Dear colleague,

The sheet kinetic inductance of your NbN film and its temperature fix how fast phase coherence falls with distance in the model worked out here. The law is algebraic: coherence falls as a power of distance, and the power follows from one electrical reading. Seven problems lead there, each followed by its solution.

Conventions. The order parameter is ψ = √n exp(iθ) with fixed n, and θ is the phase of the pairs. A pair has mass m and charge of magnitude 2e, and nₛ is the number of superfluid pairs per area. The vector potential is zero, the film is uniform and free of dissipation, and θ is smooth and single-valued, so vortices are left out until Problem 6. Wavevectors are called q, and k_B is Boltzmann's constant.

PROBLEM 1. From inductance to stiffness

The phase energy is (ħ²nₛ/2m) ∫(∇θ)² d²r. Express its prefactor through the sheet kinetic inductance Lₖ, defined by the kinetic energy ½LₖK² per area at sheet current K.

Solution. The pairs move with velocity ħ∇θ/m, so the sheet current has magnitude K = 2e nₛħ|∇θ|/m. The kinetic energy per area is

½ nₛ m (ħ∇θ/m)² = (ħ²nₛ/2m)(∇θ)².

Setting this equal to ½LₖK² gives

Lₖ = m/(4e²nₛ).

Define the stiffness J = ħ²nₛ/m, so that the phase energy is (J/2)∫(∇θ)² d²r. Then

J = (ħ/2e)²/Lₖ.

The pair mass and the pair density have both dropped out. A reading of Lₖ gives J without a choice of effective mass. The charge 2e enters because θ is the pair phase.

PROBLEM 2. Which phase waves are thermal?

The film faces a perfectly conducting gate across a thin oxide, with capacitance C per area. Find the frequency of a phase wave whose wavelength is long compared with the oxide thickness. Then find the mean square amplitude of each wave at temperature T.

Solution. The voltage V of the film against the gate accelerates the pairs, and charge is conserved:

Lₖ ∂K/∂t = −∇V,  C ∂V/∂t = −∇·K.

A plane wave of wavenumber q solves both when ω = vq, with v = 1/√(LₖC).

Now write θ(r) = Σ θ_q exp(iq·r) on a periodic film of area A, with θ₋q = θ_q*. The phase energy becomes (JA/2) Σ q²|θ_q|². The waves q and −q share one complex amplitude θ_q = x + iy, whose energy is JAq²(x² + y²). Each of x and y is the coordinate of a harmonic oscillator of frequency ω.

The mean energy of an oscillator is (ħω/2) coth(ħω/2k_BT), and half of it is potential energy. Hence JAq²⟨x²⟩ = (ħω/4) coth(ħω/2k_BT), and the same holds for y. Adding the two,

⟨|θ_q|²⟩ = [k_BT/(JAq²)] · (X/2) coth(X/2),  X = ħω/k_BT.

With the length b = ħv/k_BT, the argument is X = qb. For qb → 0 the last factor tends to 1, which is the equipartition value. Long waves are therefore thermal, and b sets the scale at which quantum motion enters.

This suggests splitting θ into two independent Gaussian parts. The slow part has the variance

⟨|θ_q|²⟩ = [k_BT/(JAq²)] exp(−q²b²),

and the fast part carries the rest, with the factor u = (X/2) coth(X/2) − exp(−q²b²) in place of the exponential. The split is allowed because (X/2) coth(X/2) ≥ 1 ≥ exp(−q²b²), so u is not negative. For small q, u = (13/12)q²b² to leading order.

PROBLEM 3. How far do two phases drift apart?

Find D(r) = ⟨[θ(r) − θ(0)]²⟩ for the slow phase on an infinite film.

Solution. Each wave contributes its variance times |exp(iq·r) − 1|² = 2(1 − cos q·r). For A → ∞ the sum over q becomes A∫d²q/(2π)². The average of cos(q·r) over directions is the Bessel function J₀(qr). With

η = k_BT/(2πJ)

this gives

D(r) = 2η ∫₀^∞ (dq/q) [1 − J₀(qr)] exp(−q²b²).

To do the integral, differentiate it with respect to r. Since J₀′ = −J₁, the derivative is ∫₀^∞ J₁(qr) exp(−q²b²) dq. Insert the power series of J₁ and integrate term by term. The result is a series for an exponential:

∫₀^∞ J₁(qr) exp(−q²b²) dq = [1 − exp(−r²/4b²)]/r.

The original integral vanishes at r = 0. Integrating back with z = r²/4b²,

D(r) = η ∫₀^z (1 − e^(−t)) dt/t = η [ln z + γ + E₁(z)],

where γ is Euler's constant and E₁(z) = ∫_z^∞ e^(−t) dt/t. Choose the short length

ξ = 2b exp(−γ/2).

Then ln z + γ = 2 ln(r/ξ), and

D(r) = 2η ln(r/ξ) + η E₁(r²/4b²).

Because E₁(z) < e^(−z)/z, the second term dies out faster than a Gaussian in r. For r ≫ b the mean square phase difference is 2η ln(r/ξ). It grows without bound, so two distant points share no common phase on an infinite film.

PROBLEM 4. The power law

Find the coherence g₁(r) = ⟨exp(i[θ(r) − θ(0)])⟩ of the slow phase. Show that the fast waves leave the power unchanged, and write η in terms of nₛ and of Lₖ.

Solution. The phase difference is a sum of independent Gaussian variables of zero mean, so it is Gaussian with variance D. For such a variable the mean of exp(iφ) is exp(−D/2). Therefore

g₁(r) = (ξ/r)^η exp[−(η/2) E₁(r²/4b²)],

and for r ≫ b

g₁(r) → (ξ/r)^η.

A logarithm in the variance has become a power in the coherence.

The fast part is independent of the slow part, so the full coherence is g₁ times a factor exp(−D_f/2), with

D_f(r) = 2η ∫₀^Λ (dq/q) u [1 − J₀(qr)].

Here Λ is the largest wavenumber of the phase description. Beyond the long-wave range the frequency may depart from vq. The factor u then changes, but it keeps its q² start and is taken as bounded up to Λ. So u/q is bounded, while J₀(qr) → 0 at every q > 0 as r → ∞. By dominated convergence the J₀ term drops out, and the factor tends to the constant

Z = exp[−η ∫₀^Λ u dq/q].

Fast waves thus lower the amplitude of the coherence and leave its power alone. The product nZ plays the part of the quasicondensate density. The function g₁ measures coherence relative to it.

With J = ħ²nₛ/m and the thermal wavelength of a pair, λ² = 2πħ²/(mk_BT), the power is

η = mk_BT/(2πħ²nₛ) = 1/(nₛλ²).

Inserting the stiffness from Problem 1 gives the form for the laboratory:

η = 2e²k_BT Lₖ/(πħ²).

PROBLEM 5. The condensed share in a square window

Mark out a square window of side L ≫ ξ in a much larger film. What share f of the quasicondensate in it occupies the uniform mode 1/L?

Solution. Projecting the coherence onto the uniform mode and dividing by the total number in the window gives

f = (1/L⁴) ∬ g₁(|r − r′|) d²r d²r′,

with both points inside the window. For a separation with components x and y, the first point can lie anywhere in an area (L − |x|)(L − |y|). Using all four sign combinations,

f = (4/L⁴) ∫₀^L ∫₀^L (L − x)(L − y) g₁(√(x² + y²)) dx dy.

Insert the power law and set x = Lu, y = Lw, where u is now a coordinate. All lengths collect in front:

f = c(η) (ξ/L)^η,
c(η) = 4 ∫₀¹ ∫₀¹ (1 − u)(1 − w)(u² + w²)^(−η/2) du dw.

The two halves w < u and w > u contribute equally. In the first half put w = tu and integrate over u:

c(η) = 8 ∫₀¹ (1 + t²)^(−η/2) { 1/[(2 − η)(3 − η)] − t/[(3 − η)(4 − η)] } dt.

At η = 0 this gives c = 8(1/6 − 1/24) = 1, as full coherence requires.

It remains to bound the error made at short distances, where g₁ lies below the power law. Use 1 − e^(−a) ≤ a for the missing factor, replace the area weight by its largest value, and extend the integral to the whole plane. For η < 2 the true share lies below c(η)(ξ/L)^η by at most

δ = 2πη (b/L)² exp(−γη/2) Γ(1 − η/2)/(1 − η/2).

Relative to f this falls as L^(−(2 − η)), so the condensed share scales as (ξ/L)^η for large windows. It vanishes for L → ∞ at any T > 0, yet a finite window keeps a finite share.

PROBLEM 6. May vortices be left out?

Estimate the statistical weight of one free vortex in a region of size L. Take a core radius s, no core energy, and one possible centre per area s².

Solution. Around a vortex the phase turns by 2π, so |∇θ| = 1/r. Its energy between radii s and L is

(J/2) ∫ₛ^L (1/r²) 2πr dr = πJ ln(L/s).

Assign this energy to each of the (L/s)² centres. The weight relative to the vortex-free state is

W = (L/s)² exp[−(πJ/k_BT) ln(L/s)] = (L/s)^(2 − 1/(2η)),

because πJ/k_BT = 1/(2η). For η < 1/4 the exponent is negative, and W falls as the region grows. For η > 1/4 it rises. Within this one-vortex estimate, the smooth-phase premise therefore asks for η < 1/4. In terms of the inductance this reads

Lₖ < πħ²/(8e²k_BT).

PROBLEM 7. Your NbN film

Suppose a film 12 cubic cells thick gives sheet kinetic inductances of 100, 120 and 180 pH at 4, 6 and 8 K. The gate oxide is a model layer with assumed relative permittivity 10 and assumed thickness 10 nm. Find η and the condensed share in a window of side 0.1 mm. Check that the film counts as a sheet.

Solution. First the thickness. With the compiled lattice constant of rock-salt NbN, 4.391 Å (Wright 2023), the film is 5.27 nm thick. The lowest standing phase wave across it has wavenumber π divided by this thickness. That is more than a hundred times 1/b at each of the three temperatures, so the slow phase varies in the plane alone.

Next the magnetic energy. A current that returns in the gate makes a field μ₀K in the oxide. Its energy adds an inductance μ₀ times the oxide thickness per square. This is less than a thousandth of the smallest reading, which supports its omission from the wave equation.

The gate capacitance is C = ε₀ε/d, with ε and d the permittivity and thickness of the oxide. At 4 K the wave speed is 1.06 × 10⁶ m/s and b is 2.03 µm. The stiffness is J/k_B = 78.4 K, and

η = 2e²k_BT Lₖ/(πħ²) = 0.00812.

The same steps at all three temperatures give:

T (K) | Lₖ (pH) | J/k_B (K) | η | ξ (µm) | f
4 | 100 | 78.4 | 0.00812 | 3.04 | 0.978
6 | 120 | 65.4 | 0.0146 | 1.85 | 0.955
8 | 180 | 43.6 | 0.0292 | 1.13 | 0.898

The column η rests on the readings alone. The columns ξ and f also rest on the assumed oxide, so they belong to the model. In each row the error bound δ from Problem 5 is below a thousandth of f.

At large distances the coherence falls most steeply at 8 K, the warmest of the three temperatures. The curves show g₁(r) from Problem 4 for the three readings, with the oxide held at its assumed permittivity of 10 and thickness of 10 nm, and for 8 K also the power law (ξ/r)^η. The power law joins the full curve for r ≫ b, but rises above 1 for r < ξ, where the full coherence levels off towards 1.

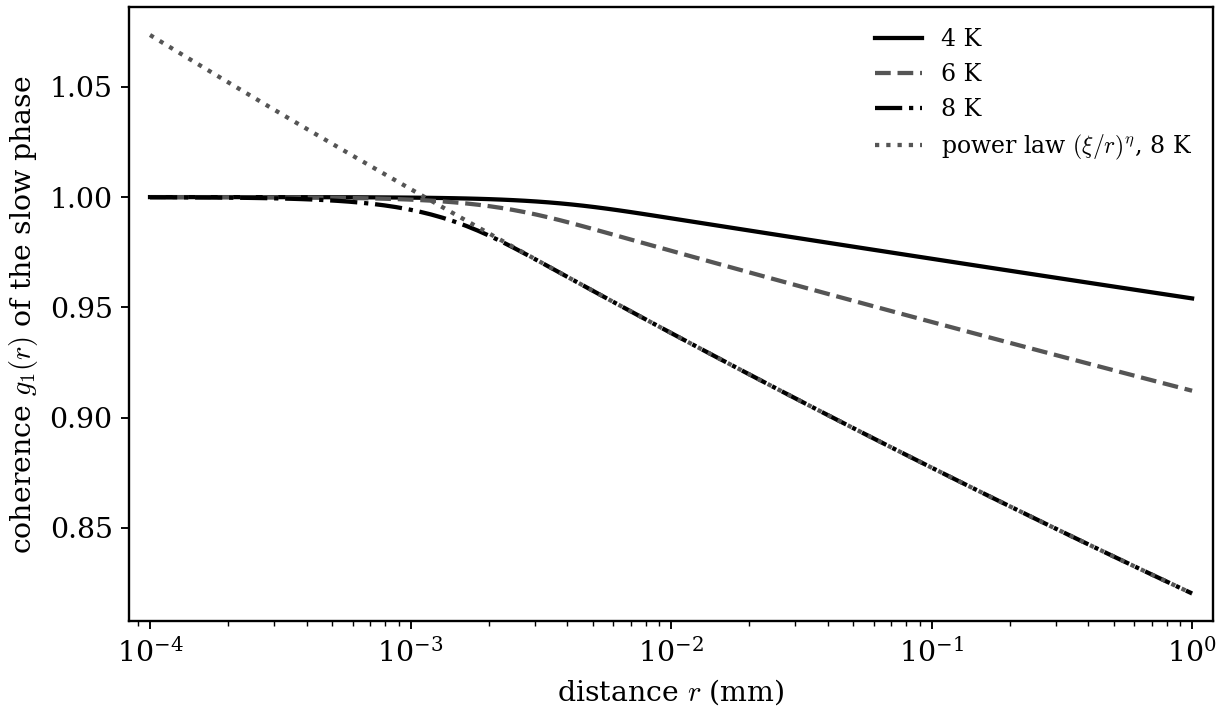

All three values of η lie below 1/4. At 8 K the vortex weight of Problem 6 scales as L to the power −15.1, so it falls steeply with size. At 4 K the limit η = 1/4 would be reached at an inductance of 3080 pH per square.

Two features of the table deserve a closer look. The power η is proportional to the product TLₖ. Warming the film therefore acts twice: through T itself, and through the larger inductance. From the first row to the last, T grows by a factor 2 and η by a factor 3.60.

The second feature is how slowly the share falls with size. Since f scales as L^(−η), halving it at fixed temperature requires a window larger by the factor 2^(1/η). That is 37.1 powers of ten at 4 K and 10.3 powers of ten at 8 K. Under the premises used here, the film has no condensate in the infinite limit, while your window holds the share f listed above.